# Pauli-blocking bias from noisy occupation cells

## Problem

A model n-type semiconductor source is simulated by ensemble Monte Carlo. Its electron density is $n$ = 10²⁰ cm$^{-3}$ and its temperature is $T$ = 300 K. The conduction band is modelled by $g$ = 6 equivalent valleys (assumed), each parabolic and isotropic with mass 0.3 $m_e$ (assumed).

One real-space cell holds $N_s$ = 20000 simulated particles of equal weight. Around each valley minimum, $k$-space is divided into cubes of side $\Delta k$, one of them centred on the minimum. A completely filled cube would hold $M$ = 20 simulated particles, both spins counted together.

A scattering event into a cube is accepted with weight

$$a(\hat f)=\max(0,\,1-\hat f),\qquad \hat f=K/M,$$

where $K$ is the number of particles found in the cube.

1. Find $\Delta k$.
2. Find the equilibrium occupancy $f_0$ at the valley minimum.
3. Derive the mean acceptance $A(f)$ for mean occupancy $f$. Evaluate it at $f_0$ and at $f=1$.
4. Check the value at $f=1$ against Poisson counts without the Gaussian step.
5. Find the $M$ that lowers the mean acceptance of a full cube to 0.01, and the cost in particles or in cube size.

**Premises.** $K$ is Poisson distributed with mean $fM$. For part 3 it is replaced by a Gaussian of the same mean and variance. The noise in $\hat f$ is independent of the scattering attempt. The mean occupancy $f$ is prescribed; the feedback of the bias on $f$ is not included. Energies are measured from the valley minimum.

## Solution

### 1. Cube size

Let the real-space cell have volume $V$. Each simulated particle represents $nV/N_s$ electrons. A full cube in one valley contains $\frac{2}{(2\pi)^3}\,V\Delta k^3$ electrons, both spins included. Dividing,

$$M=\frac{2\,\Delta k^3}{(2\pi)^3}\,\frac{N_s}{n}
\quad\Rightarrow\quad
\Delta k=\left(\frac{4\pi^3 M n}{N_s}\right)^{1/3}.$$

The volume $V$ cancels. Numerically, $\Delta k^3$ = 0.0124 nm$^{-3}$ and $\Delta k$ = 0.231 nm$^{-1}$.

### 2. Occupancy at the minimum

With $\eta=E_F/k_BT$, the density of the parabolic valleys is

$$n=N_c\,F_{1/2}(\eta),\qquad N_c=2\left(\frac{m k_BT}{2\pi\hbar^2}\right)^{3/2}g,$$

$$F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{t}\,dt}{1+e^{t-\eta}}.$$

- $N_c$ = 2.47 × 10¹⁹ cm$^{-3}$, so $n/N_c$ = 4.04.
- The root is $\eta$ = 2.75, or $E_F$ = 71.2 meV.
- $f_0=1/(1+e^{-\eta})$ = 0.940.

The occupancy varies inside the central cube. Its corners lie at distance $\sqrt3\,\Delta k/2$ from the minimum, hence at energy

$$E_c=\frac{3}{8}\,\frac{\hbar^2\Delta k^2}{m}.$$

This is 5.10 meV, where the occupancy is 0.928. The cube average lies between this value and $f_0$. Below, $f_0$ is used for the whole cube.

### 3. Mean acceptance

A Poisson variable has variance equal to its mean, so

$$\operatorname{var}\hat f=\frac{fM}{M^2}=\frac fM\equiv s^2.$$

Write $\hat f=f+su$ with $u$ a standard Gaussian variable, and set $z=(1-f)/s$. Then $1-\hat f=s(z-u)$, which is positive for $u<z$. With the Gaussian density $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}$ and its cumulative $\Phi$,

$$A(f)=s\int_{-\infty}^{z}(z-u)\,\varphi(u)\,du.$$

Since $\varphi'=-u\varphi$, the second term integrates to $+\varphi(z)$:

$$\boxed{A(f)=(1-f)\,\Phi(z)+s\,\varphi(z)},\qquad s=\sqrt{f/M}.$$

Without clipping the mean would be $1-f$. The bias is therefore the mean of the part removed by the clip:

$$A(f)-(1-f)=\big\langle\max(0,\hat f-1)\big\rangle>0 .$$

Noise in $\hat f$ is symmetric, but the clip discards its negative acceptances and keeps the positive ones.

At $f=1$: $z=0$, $s=1/\sqrt M$, and

$$A(1)=\frac{1}{\sqrt{2\pi M}} .$$

All entries are dimensionless, for $M$ = 20:

| $f$ | $1-f$ | $s$ | $A(f)$ | bias |
|---|---|---|---|---|
| 0.5 | 0.500 | 0.158 | 0.500 | 3.4 × 10⁻⁵ |
| 0.8 | 0.200 | 0.200 | 0.217 | 0.0167 |
| 0.940 ($f_0$) | 0.0599 | 0.217 | 0.120 | 0.0598 |
| 1 | 0 | 0.224 | 0.0892 | 0.0892 |

The bias grows down the table. At the valley minimum the mean acceptance is 2.00 times the Pauli factor $1-f_0$. A full cube, which should reject every attempt, accepts a fraction 0.0892.

The mean acceptance separates from the Pauli factor as the cube fills, and it stays finite at $f=1$, where the Pauli factor vanishes. The curves show the Gaussian result $A(f)$ and the unclipped mean $1-f$ against the prescribed mean occupancy, with $M$ = 20 held fixed; the vertical line marks the occupancy $f_0$ at the valley minimum.

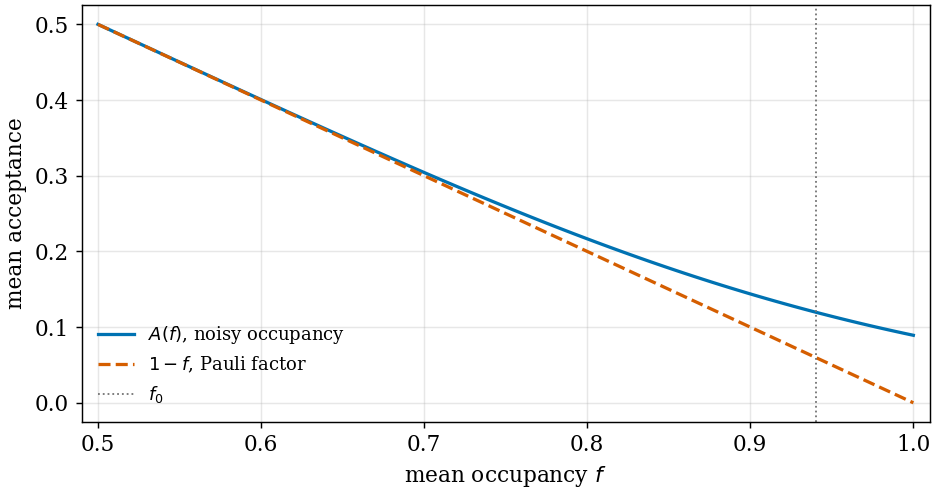

### 4. Check with Poisson counts

Let $f=1$ and $M$ be an integer. Then $p_K=e^{-M}M^K/K!$, and

$$A_P=\frac1M\sum_{K=0}^{M}(M-K)\,p_K .$$

For $K\ge1$, $Kp_K=Mp_{K-1}$. The sum telescopes:

$$A_P=\sum_{K=0}^{M}p_K-\sum_{K=0}^{M-1}p_K=p_M=\frac{e^{-M}M^M}{M!}.$$

Stirling's formula $M!\sim\sqrt{2\pi M}\,M^Me^{-M}$ turns this into $1/\sqrt{2\pi M}$ for large $M$, the Gaussian result. At $M$ = 20 the Poisson value is 0.08884 and the Gaussian value is 0.08921, larger by 0.42 %.

### 5. Cost of a smaller bias

Setting $A(1)=a_t$ gives

$$M'=\frac{1}{2\pi a_t^2}.$$

For $a_t$ = 0.01, $M'$ = 1592. The relation from part 1 offers two routes at fixed $n$.

**More particles, same cube.** Here $M\propto N_s$, so $N_s'=N_sM'/M$ = 1.59 × 10⁶ particles in the real-space cell. The bias of a full cube falls as $N_s^{-1/2}$.

**Same particles, larger cube.** Here $M\propto\Delta k^3$, so

$$\Delta k'=\Delta k\,(M'/M)^{1/3},\qquad E_c'=E_c\,(M'/M)^{2/3}.$$

- $\Delta k'$ = 0.996 nm$^{-1}$.
- $E_c'$ = 94.4 meV, against $k_BT$ = 25.9 meV.
- The corner occupancy drops to 0.289, less than half.

The larger cube averages over states from $f_0$ at the centre down to this corner value. It lowers the statistical bias by giving up energy resolution in the blocking factor.

**Result.** For the model source with $M$ = 20, the mean acceptance is 0.120 at the valley minimum instead of 0.0599, and 0.0892 in a full cube instead of zero.